Appendix: Uniformity and precursor utilisation in a plug-flow deposition tube

A carrier gas brings a precursor into a tube whose coated zone runs from z = 0 to z = L. The substrates stay at fixed positions. The problems derive how the axial thickness spread depends on the fraction of precursor consumed, and the last one applies the relations to TiN grown from TiCl₄ and excess NH₃.

Premises and conventions

• The tube is in steady state, with one temperature T and one pressure p throughout. The gas is ideal.
• In plug flow the concentration c, in molecules per volume, is uniform over each cross-section, and axial diffusion is left out.
• The precursor reacts at the surface alone, irreversibly and in first order. The flux into the film is k c, with the same constant k on every coated surface.
• The coated perimeter P, tube wall plus substrates, does not depend on z. The film is thin enough to leave P unchanged.
• The volume flow Q is taken at T and p. Up to Problem 5 the precursor is so dilute that Q is constant along the tube.
• The reduced position is ζ = z/L. The growth rate G is a thickness per time, and G_avg is its mean over the length of the zone.

PROBLEM 1. The growth-rate profile

Find c and G as functions of ζ for the inlet concentration c₀. The film contains n metal atoms per volume, and each precursor molecule that reacts leaves one metal atom in it.

Solution. A slice between z and z + dz receives Q c(z) molecules per time, passes on Q c(z + dz) and loses k c P dz to its surfaces. In steady state these rates balance:

Q dc/dz = −k P c.

Separating the variables and integrating from the inlet gives

ln(c/c₀) = −k P z/Q.

The Damköhler number collects the parameters,

Da = k P L/Q,

so that c = c₀ exp(−Da ζ). The flux k c adds k c atoms per area and time, and each volume of film needs n of them. Hence

G = k c/n = G₀ exp(−Da ζ), with G₀ = k c₀/n.

The largest rate is G_max = G₀ at the inlet, and the smallest is G_min = G₀ exp(−Da) at the outlet. Their ratio depends on k, P, L and Q through Da alone, and it does not depend on c₀.

PROBLEM 2. The utilisation

Let X be the fraction of the incoming precursor that is consumed in the zone. Find X from the gas leaving the tube, and confirm it from the film. What fraction ends up on the substrates if they make up a share σ of the perimeter at every z?

Solution. The gas brings in Q c₀ molecules per time and carries out Q c₀ exp(−Da). Therefore

X = 1 − exp(−Da), or Da = −ln(1 − X).

The film gives a second count. The surfaces take up, per time,

∫₀ᴸ k c P dz = k P L c₀ ∫₀¹ exp(−Da ζ) dζ = k P L c₀ [1 − exp(−Da)]/Da.

Since k P L/Da = Q, this equals Q c₀ X, and the two counts agree.

At each z the substrates receive the share σ of the local uptake, because k is the same on all surfaces. The fraction of the feed that reaches them is σX. The quantity X thus measures consumption by wall and substrates together.

PROBLEM 3. The trade-off

Define the half-range non-uniformity as

U = (G_max − G_min)/(2 G_avg).

Express U first through Da and then through X. How does the result change if the half-range is divided by the midpoint (G_max + G_min)/2 in place of the length mean?

Solution. The length mean is

G_avg = G₀ ∫₀¹ exp(−Da ζ) dζ = G₀ [1 − exp(−Da)]/Da.

The range is G_max − G_min = G₀ [1 − exp(−Da)]. The same bracket stands in both, so it cancels:

U = Da/2 = −(1/2) ln(1 − X).

No expansion in small Da has been made, so the relation holds for every Da > 0 under the stated premises. Solved for the utilisation, it reads

X = 1 − exp(−2U).

A limit on U therefore fixes the utilisation. Changing k, P, L or Q moves the reactor along this one curve and never off it. The slope dU/dX = 1/[2(1 − X)] is positive and grows with X, so each further gain in utilisation costs more uniformity than the one before. As X approaches 1, U grows without bound.

With the midpoint as divisor the result is

U_mid = [1 − exp(−Da)]/[1 + exp(−Da)] = tanh(Da/2) = X/(2 − X).

Because tanh x < x for x > 0, U_mid is smaller than U for the same film, and it stays below 1. A stated non-uniformity therefore has to name its divisor before it can be converted into a utilisation.

PROBLEM 4. Precursor needed for a minimum thickness

Every point of the zone must receive at least the thickness h. Find the run time t and the number N of precursor molecules fed. Which Da makes N smallest if Q is varied while k, P, L and h are fixed?

Solution. The outlet grows most slowly, so it sets the time:

t = h/G_min = n h exp(Da)/(k c₀).

The feed during this time is N = Q c₀ t. With Q = k P L/Da,

N = n P L h exp(Da)/Da.

The factor n P L h is the number of metal atoms in a uniform layer of thickness h. The derivative of exp(Da)/Da is exp(Da)(Da − 1)/Da², which is negative below Da = 1 and positive above it. The minimum therefore lies at

Da = 1, where N = e n P L h, X = 1 − 1/e and U = 1/2.

Below Da = 1, much of the precursor leaves unreacted. Above Da = 1, the excess film near the inlet costs more than the better conversion saves. A higher utilisation X lowers the precursor demand up to X = 1 − 1/e and raises it beyond.

PROBLEM 5. Reversing the flow

The gas flows in one direction for half the run time t and in the other direction for the second half. Each half is in steady state with the same Da and c₀. Find the non-uniformity U_r of the final thickness, the utilisation, and the feed N_r for a minimum thickness h.

Solution. The two half-runs add up to the thickness

H(ζ) = (G₀t/2) [exp(−Da ζ) + exp(−Da(1 − ζ))]
  = G₀t exp(−Da/2) cosh[Da(ζ − 1/2)].

It is largest at both ends and smallest in the middle. The mean of each half-run is the one from Problem 3, so

H_avg = G₀t [1 − exp(−Da)]/Da = G₀t exp(−Da/2) · 2 sinh(Da/2)/Da.

Dividing the half-range by this mean gives

U_r = Da [cosh(Da/2) − 1]/[4 sinh(Da/2)] = (Da/4) tanh(Da/4).

The last step uses (cosh x − 1)/sinh x = tanh(x/2). The utilisation remains X = 1 − exp(−Da), because each half-run consumes that fraction. The gain over one-way flow is

U_r/U = (1/2) tanh(Da/4) < 1/2.

Reversal thus cuts the non-uniformity by more than half at unchanged utilisation. It leaves the curve of Problem 3 because the thickness is now a sum of two mirrored profiles.

The middle sets the run time, h = G₀t exp(−Da/2), so that

t = n h exp(Da/2)/(k c₀) and N_r = n P L h exp(Da/2)/Da.

Compared with one-way flow at the same Da, the feed falls by the factor exp(−Da/2).

PROBLEM 6. A feed of finite dilution

Each precursor molecule consumed raises the number of gas molecules by ν > 0. The inlet mole fraction is y₀, and ε = ν y₀. The flow is one-way, and T and p stay uniform. Find the relation between Da and X, and then U. Here Da = k P L/Q₀ is formed with the inlet flow Q₀.

Solution. Let x(ζ) be the fraction consumed up to ζ. The total molecular flow has grown by the factor 1 + εx, and at fixed T and p the volume flow grows likewise. The concentration is then

c = c₀ (1 − x)/(1 + εx).

The precursor balance Q₀c₀ dx/dζ = k P L c becomes

dx/dζ = Da (1 − x)/(1 + εx).

Writing (1 + εx)/(1 − x) = (1 + ε)/(1 − x) − ε and integrating over the whole zone gives

Da = −(1 + ε) ln(1 − X) − εX.

The growth rate is G = G₀ (1 − x)/(1 + εx), which falls as x rises. Its range is

G_max − G_min = G₀ X (1 + ε)/(1 + εX).

By the balance, G/G₀ = (dx/dζ)/Da, so its mean over the length is X/Da. Therefore

U = (Da/2) (1 + ε)/(1 + εX).

For ε → 0 this returns U = Da/2. For ε > 0 and 0 < X < 1, the last factor lies between 1 and 1 + ε. At given Da the dilute formula thus underestimates U by a relative correction smaller than ε.

PROBLEM 7. TiN from TiCl₄ and excess NH₃

A tube of inner diameter 10 cm has a coated zone of length 50 cm. A thin plate of width 6 cm lies along the axis and carries substrates on both faces; its edges are left out. The gas enters at 0.0015 mol/s in total, at 900 K and 150 Pa, with 1 % TiCl₄ and 20 % NH₃ by mole. The rest is inert carrier gas. The overall reaction is

6 TiCl₄ + 8 NH₃ → 6 TiN + 24 HCl + N₂.

The model assumes a rate constant k = 10 cm/s, independent of the NH₃ concentration, and a film with an assumed n = 5 × 10²² Ti atoms per cm³.

(a) Find Da, X, U and the growth rates for one-way flow.
(b) Check the effect of gas expansion and the consumption of NH₃.
(c) The non-uniformity is to be 5 %, and every point is to receive at least 50 nm. Compare one-way and reversed flow, adjusting the total flow at fixed T, p and composition.

Solution.

(a) The coated perimeter is P = πd + 2w = 43.4 cm, where d is the diameter and w the plate width. With F the total molar flow and R the gas constant, the ideal gas law gives Q = F R T/p = 0.0748 m³/s. Then

Da = k P L/Q = 0.290,
X = 1 − exp(−Da) = 25.2 %,
U = Da/2 = 14.5 %.

The substrates hold the share σ = 2w/P = 27.6 % of the perimeter, so 6.96 % of the TiCl₄ fed ends up on them.

The inlet concentration is c₀ = y₀p/(k_B T) = 1.21 × 10¹⁴ cm⁻³, with k_B the Boltzmann constant. The growth rate falls from 0.241 nm/s at the inlet to 0.181 nm/s at the outlet, and its length mean is 0.210 nm/s.

(b) The reaction turns 14 gas molecules into 25 while it consumes 6 of TiCl₄. Hence ν = 11/6 and ε = 0.0183. Solving the relation of Problem 6 at the same Da gives X = 25.1 % and U = 14.7 %. Expansion thus changes U by a relative 1.37 %, within the bound ε.

Each TiCl₄ molecule takes 4/3 of an NH₃ molecule with it. The fraction of the NH₃ consumed is (4/3)(y₀/y_N)X = 1.68 %, where y_N is the inlet mole fraction of NH₃ and X is the dilute value from (a).

(c) The dilute relations are used again. For one-way flow, the limit on U requires Da = 2U. For reversed flow, Da is the root of (Da/4) tanh(Da/4) = U_r. Since Da is inversely proportional to the molar flow, each value of Da fixes the flow. Problems 4 and 5 then give the run time and the TiCl₄ fed. Case A is the reactor of part (a), case B the adjusted one-way flow, and case C the adjusted reversed flow.

Case | Da | total flow (mol/s) | X (%) | non-uniformity (%) | run time (s) | TiCl₄ fed (mol)
A | 0.290 | 0.0015 | 25.2 | 14.5 | 277 | 0.00415
B | 0.100 | 0.00435 | 9.52 | 5 | 229 | 0.00996
C | 0.902 | 4.82 × 10⁻⁴ | 59.4 | 5 | 325 | 0.00157

From A to B the better uniformity is bought with flow: the utilisation drops, and the TiCl₄ demand rises by the factor 2.40. Case C meets the same limit with a higher utilisation than either one-way case and with the smallest feed. Its run time is the longest of the three. For this model reactor, reversal turns the utilisation allowed at the stated non-uniformity from 9.52 % into 59.4 %.

The curve for reversed flow stays below the one-way curve at every X > 0 and reaches the limit of 5 % at a much higher utilisation. Plotted are U and U_r, both divided by the length mean, against X in the dilute relations, which contain no further parameter. The vertical lines mark cases B and C, where the two curves cross the limit.

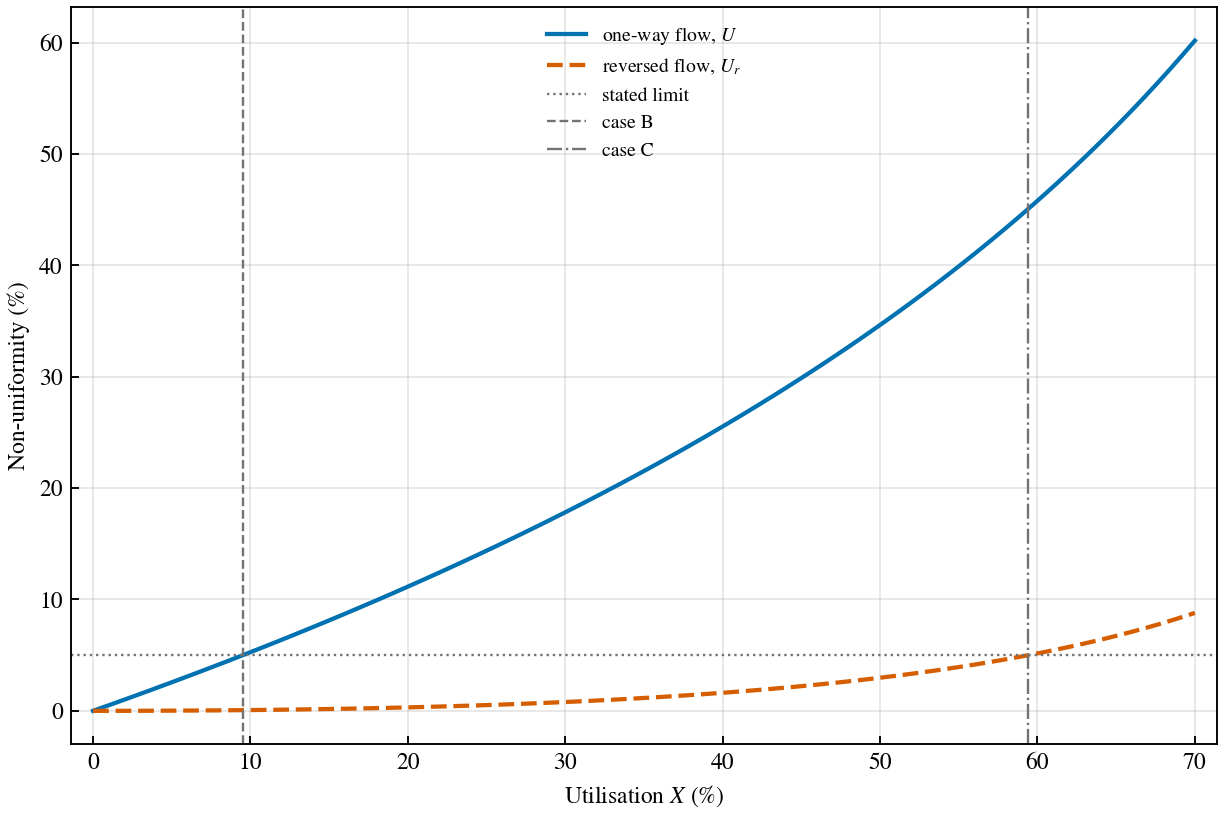

